Schnakenberg cycle decomposition of steady currents and entropy production

1. Premises and conventions

A system has N ≥ 2 states x = 1, …, N with probabilities P_x(t). The states are the vertices of a graph with E edges. An edge is one mechanism of transition between two different states, together with its reverse. Two mechanisms that join the same pair of states count as two parallel edges.

Each edge e is given an arbitrary orientation, from an initial state i(e) to a final state f(e). The forward rate k_e⁺ is the probability per unit time of the jump i → f for a system in state i. The backward rate k_e⁻ belongs to the jump f → i. In a formula for edge e, P_i and P_f are the probabilities of its two end states. The Boltzmann constant is k_B, and ᵀ marks a transpose.

P1. The dynamics is a Markov jump process. N and E are finite, and the rates do not depend on time.

P2. Every edge is reversible: k_e⁺ > 0 and k_e⁻ > 0.

P3. The graph is connected.

P4. Local detailed balance holds. The states carry no internal entropy, and the jumps are driven by reservoirs, each in internal equilibrium. A forward jump along e raises the entropy of the reservoirs by k_B w_e, and a backward jump lowers it by the same amount, where

w_e = ln(k_e⁺/k_e⁻).   (1)

The aim is to write the steady currents and the steady entropy production in terms of E − N + 1 cycles.

2. Master equation and steady state

The net probability current along edge e is

j_e = k_e⁺ P_i − k_e⁻ P_f.   (2)

Define the N × E incidence matrix B by B_xe = +1 if x = f(e), B_xe = −1 if x = i(e), and B_xe = 0 otherwise. The probability of a state rises by the currents on edges that point into it and falls by those on edges that point out of it. By P1 the master equation is therefore

dP/dt = B j.   (3)

Each column of B holds one +1 and one −1. For any function φ_x on the states,

(Bᵀφ)_e = φ_f − φ_i.   (4)

A constant φ gives Bᵀφ = 0, so (3) conserves Σ_x P_x = 1.

By P2 and P3 every state can be reached from every other, so the process is irreducible. The Perron–Frobenius theorem for a finite irreducible Markov process then gives a unique stationary distribution, with P_x > 0 for all x. Its currents obey

B j = 0.   (5)

This is Kirchhoff's current law: at each state the inflow equals the outflow. The steady current vector lies in the kernel of B.

3. Entropy production as a sum over edges

Take any distribution with all P_x > 0. The entropy of the system is defined as S = −k_B Σ_x P_x ln P_x. Its derivative is

dS/dt = −k_B Σ_x (ln P_x + 1) dP_x/dt.

The term with 1 drops out because probability is conserved. Insert (3) and use (4) with φ_x = ln P_x:

dS/dt = −k_B Σ_e j_e (Bᵀ ln P)_e = k_B Σ_e j_e ln(P_i/P_f).   (6)

The mean net number of forward jumps along e per unit time is j_e. By P4 the reservoirs gain entropy at the rate

dS_res/dt = k_B Σ_e j_e w_e.   (7)

The entropy production rate σ is the sum of (6) and (7):

σ = k_B Σ_e j_e F_e,   (8)

F_e = ln[k_e⁺ P_i/(k_e⁻ P_f)] = w_e − (Bᵀ ln P)_e.   (9)

F_e is the dimensionless force on edge e. Each term of (8) has the form (y − z) ln(y/z), with y = k_e⁺ P_i > 0 and z = k_e⁻ P_f > 0. The logarithm is strictly increasing, so y − z and ln(y/z) have the same sign and vanish together. Hence σ ≥ 0, and σ = 0 is equivalent to j_e = 0 on every edge.

4. Spanning tree and fundamental cycles

A cycle is a closed path that repeats no edge and no intermediate state. Two parallel edges form a cycle of length two. Deleting an edge that lies on a cycle leaves the graph connected, since the rest of the cycle still joins its ends. Repeat the deletion until no cycle remains. What is left is a spanning tree: a connected subgraph without cycles that contains all N states.

Three properties of a tree are needed.

(a) A tree with at least two states has a leaf, that is, a state on which a single edge ends. Take a longest path without repeated states. A second edge at its end state would either extend the path or close a cycle, and both are excluded.

(b) A tree with N states has N − 1 edges. Removing a leaf and its edge leaves a tree with one state and one edge fewer. After N − 1 removals one state and no edge remain.

(c) Any two states are joined by a unique path in the tree. A path exists because the tree is connected, and two different paths would contain a cycle.

Fix one spanning tree. The edges outside it are called chords. By (b) their number is

ν = E − (N − 1) = E − N + 1.   (10)

Each chord c defines a fundamental cycle: go along c from i(c) to f(c), then return to i(c) along the tree path given by (c). The cycle takes the orientation and the label of its chord. Record it in column c of an E × ν matrix C:

C_ec = +1 if the cycle runs through e forward,
C_ec = −1 if it runs through e backward,
C_ec = 0 if it does not contain e.

The sum Σ_e B_xe C_ec counts the arrivals of cycle c at state x minus its departures from x. On a closed path these are equal, so

B C = 0.   (11)

A fundamental cycle contains its own chord and no other. For any two chords c′ and c, therefore,

C_c′c = δ_c′c.   (12)

5. Decomposition of the steady currents

Let j satisfy (5). Define the cycle current J_c as the current on the chord, J_c = j_c, and form the remainder

r = j − C J.

By (5) and (11), B r = 0. By (12), r vanishes on every chord. So r is a current on the tree that obeys Kirchhoff's law at every state.

Take a leaf of the tree. Kirchhoff's law there contains a single tree edge, so r vanishes on that edge. Remove the leaf and its edge. The remainder obeys the same law on the smaller tree, and the argument repeats. After N − 1 steps r = 0 on all edges. Hence

j_e = Σ_c C_ec J_c.   (13)

The columns of C are linearly independent: if C z = 0, the chord rows give z = 0 by (12). They lie in the kernel of B by (11), and they span it by the argument just given. They are thus a basis of the kernel, whose dimension is E − N + 1.

The ν chord currents fix all E steady currents. The current on a tree edge is the signed sum of the currents of the fundamental cycles through it. An edge that lies on no cycle carries no steady current.

6. Decomposition of the entropy production

Define the affinity of cycle c as the signed sum of the edge forces around it:

A_c = Σ_e C_ec F_e, or A = CᵀF.   (14)

Insert (9) and use (11):

A = Cᵀw − (B C)ᵀ ln P = Cᵀw.

The probabilities have cancelled, because the differences of ln P add to zero around a closed path. An edge run forward contributes ln(k_e⁺/k_e⁻) to A_c, and an edge run backward contributes ln(k_e⁻/k_e⁺). In both cases the numerator is the rate in the direction of travel. Therefore

A_c = ln(Π_c⁺/Π_c⁻),   (15)

where Π_c⁺ is the product of the rates met in going around c in its own direction, and Π_c⁻ is the product for the opposite direction. By P4, k_B A_c is the entropy that the reservoirs gain in one turn of the cycle.

Now insert (13) into (8) and exchange the sums:

σ = k_B Σ_e Σ_c C_ec J_c F_e = k_B Σ_c J_c Σ_e C_ec F_e.

The inner sum is (14). This gives Schnakenberg's result,

σ = k_B Σ_c J_c A_c,   c running over the E − N + 1 chords.   (16)

It holds in the steady state under P1 to P4, for affinities of any size. The affinities follow from the rates by (15). The cycle currents follow from the stationary distribution by (2). Reversing the orientation of a chord changes the signs of both J_c and A_c and leaves their product unchanged.

7. Consequences

Equilibrium. If all A_c vanish, (16) gives σ = 0, and by section 3 every j_e vanishes. Conversely, if every j_e vanishes, every F_e vanishes, and (14) gives A = 0. Detailed balance in the steady state is thus equivalent to the ν conditions Π_c⁺ = Π_c⁻, which is Kolmogorov's criterion. A graph that is itself a tree has ν = 0, so its steady state obeys detailed balance for any rates.

Change of tree. A second spanning tree gives a second basis C′ of the same kernel. Then C′ = C M with an invertible ν × ν matrix M. From j = C J = C′J′ follows J = M J′, and from (14) follows A′ = MᵀA. Hence

J′ᵀA′ = (M J′)ᵀA = JᵀA.

The currents and affinities depend on the tree, while the sum (16) does not.

Linear response. Let the rates depend smoothly on a parameter λ, with detailed balance at λ = 0. Equations (2) and (9) give

j_e = k_e⁻ P_f [exp(F_e) − 1].

At λ = 0 each F_e vanishes, and the two one-way fluxes on an edge have a common value g_e > 0. To first order in λ, then, j_e = g_e F_e. With G the diagonal matrix of the g_e, (14) and (13) give A = CᵀG⁻¹j = CᵀG⁻¹C J, so that

J = L A,   L = (CᵀG⁻¹C)⁻¹.   (17)

The matrix CᵀG⁻¹C is symmetric. It is positive definite because zᵀCᵀG⁻¹C z = Σ_e (C z)_e²/g_e > 0 for z ≠ 0. Its inverse L therefore exists and is symmetric and positive definite. The symmetry L_cc′ = L_c′c is Onsager reciprocity for the cycles.

8. Model of a Au deep centre in illuminated Si

Represent the Au centre by a model defect with three assumed, non-degenerate charge states +, 0 and −. Measure electron energies from the valence band edge, so that the conduction band edge lies at the gap ε_g. Adding an electron to state + costs the donor level ε_d. Adding one to state 0 costs the acceptor level ε_a.

The reservoirs are the lattice and the two bands, all at temperature T. Doping and steady light hold the electron density n and the hole density p fixed. The light is assumed not to act on the centre directly, and σ counts the entropy produced by the transitions of the centre. The bands are taken to obey Boltzmann statistics, with effective densities of states N_C and N_V and quasi-Fermi levels μ_n and μ_p:

n = N_C exp[(μ_n − ε_g)/k_BT],   p = N_V exp(−μ_p/k_BT).

Each level exchanges carriers with both bands. Orient the four edges in the direction of capture, and take each capture rate proportional to the carrier density, with coefficient γ_e:

Edge 1, + → 0, electron capture: k_1⁺ = γ_1 n, k_1⁻ = γ_1 n_d.
Edge 2, 0 → +, hole capture: k_2⁺ = γ_2 p, k_2⁻ = γ_2 p_d.
Edge 3, 0 → −, electron capture: k_3⁺ = γ_3 n, k_3⁻ = γ_3 n_a.
Edge 4, − → 0, hole capture: k_4⁺ = γ_4 p, k_4⁻ = γ_4 p_a.

P4 fixes the emission rates. Electron capture into a level ε_l (l = d or a) takes the energy ε_l and one conduction electron from the reservoirs, whose entropy changes by (μ_n − ε_l)/T. Hole capture hands them the energy ε_l and one valence electron, a change of (ε_l − μ_p)/T. Equation (1) then requires

n_l = N_C exp[(ε_l − ε_g)/k_BT],   p_l = N_V exp(−ε_l/k_BT).

For both levels n_l p_l = N_C N_V exp(−ε_g/k_BT), which defines the squared intrinsic density n_i².

Here N = 3 and E = 4, so ν = 2. Choose edges 1 and 3 as the tree. Chord 2, closed by edge 1, is the donor cycle d. Chord 4, closed by edge 3, is the acceptor cycle a. One turn of either cycle removes one electron–hole pair. Equation (13) reads j_1 = j_2 = J_d and j_3 = j_4 = J_a. In (15) the capture coefficients cancel:

A_d = A_a = ln(np/n_i²) = Δμ/k_BT,   Δμ = μ_n − μ_p.   (18)

To find the currents, define the total rates at which each level fills (u) and empties (v):

u_d = γ_1 n + γ_2 p_d,   v_d = γ_1 n_d + γ_2 p,
u_a = γ_3 n + γ_4 p_a,   v_a = γ_3 n_a + γ_4 p.

By (2), j_1 = j_2 becomes u_d P₊ = v_d P₀, and j_3 = j_4 becomes u_a P₀ = v_a P₋. The normalised solution is

P₊ = v_d v_a/Z,   P₀ = u_d v_a/Z,   P₋ = u_d u_a/Z,   (19)

with Z = v_d v_a + u_d v_a + u_d u_a. The chord currents are J_d = γ_2 (p P₀ − p_d P₊) and J_a = γ_4 (p P₋ − p_a P₀). Insert (19), and use p u_d − p_d v_d = γ_1 (np − n_i²) and p u_a − p_a v_a = γ_3 (np − n_i²):

J_d = γ_1 γ_2 v_a (np − n_i²)/Z,   J_a = γ_3 γ_4 u_d (np − n_i²)/Z.   (20)

With (18), equation (16) becomes

Tσ = (J_d + J_a) Δμ.   (21)

The dissipated power is the net recombination rate times the splitting of the quasi-Fermi levels. For np > n_i² both factors are positive and the centre recombines pairs. For np < n_i² both are negative and it generates pairs. In both cases σ > 0.

9. Numerical illustration

Take T = 300 K, n = 10¹⁵ cm⁻³ and p = 10¹⁴ cm⁻³. The gap of Si is ε_g = 1.12 eV (compiled value, Wing 2021). The following parameters are assumed, so the results are those of the model and not of real Au in Si:

N_C = 3 × 10¹⁹ cm⁻³, N_V = 2 × 10¹⁹ cm⁻³,
ε_d = 0.35 eV, ε_a = 0.55 eV,
γ_1 = 10⁻⁷ cm³/s, γ_2 = 10⁻⁸ cm³/s,
γ_3 = 2 × 10⁻⁹ cm³/s, γ_4 = 10⁻⁷ cm³/s.

These give n_i = 9.58 × 10⁹ cm⁻³. By (18), A_d = A_a = 20.81 and Δμ = 0.538 eV. By (19), P₊ = 0.00824, P₀ = 0.826 and P₋ = 0.165. The rates, the currents (2) and the forces (9) are:

Edge | k⁺ (s⁻¹) | k⁻ (s⁻¹) | j (s⁻¹) | F
1 | 1.00 × 10⁸ | 0.348 | 8.24 × 10⁵ | 14.87
2 | 1.00 × 10⁶ | 2.64 × 10⁵ | 8.24 × 10⁵ | 5.94
3 | 2.00 × 10⁶ | 15.9 | 1.65 × 10⁶ | 13.35
4 | 1.00 × 10⁷ | 1150 | 1.65 × 10⁶ | 7.46

The forces add in pairs to the affinities, F_1 + F_2 = A_d and F_3 + F_4 = A_a. The sum (8) over the four edges gives σ/k_B = 5.15 × 10⁷ s⁻¹.

Equation (20) gives J_d = 8.24 × 10⁵ s⁻¹ and J_a = 1.65 × 10⁶ s⁻¹. The sum (16) over the two cycles gives σ/k_B = 5.15 × 10⁷ s⁻¹, equal to the sum over edges. Since the two affinities are equal, the cycles share σ in the ratio of their currents, and the acceptor cycle produces 67 % of it.

The entropy production rate σ/k_B from the edge sum (8) is plotted against the hole density p, together with the two cycle terms of (16) that add up to it, at n = 10¹⁵ cm⁻³ and T = 300 K. The acceptor cycle produces the larger share below p = 2.0 × 10¹⁴ cm⁻³, where the two currents are equal, and the donor cycle the larger share above it. Once γ_2 p exceeds γ_1 n, beyond p = 1.0 × 10¹⁶ cm⁻³, the centre is mostly in state +, which the acceptor cycle does not visit, and the acceptor term falls while the donor term keeps growing.

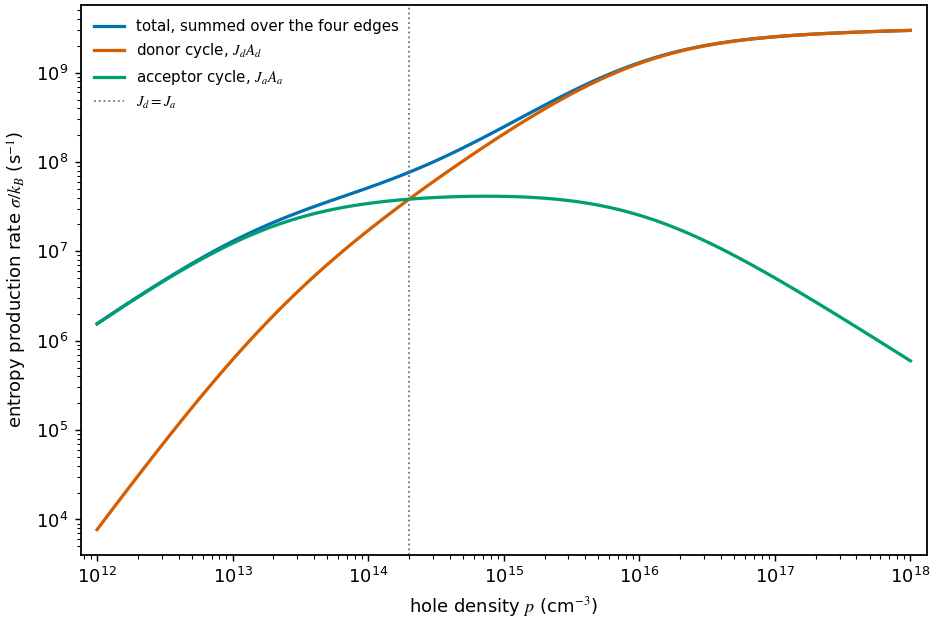

For an assumed density of 10¹² cm⁻³ of independent centres, the net recombination rate is 2.48 × 10¹⁸ cm⁻³ s⁻¹. By (21) the centres dissipate 0.213 W/cm³.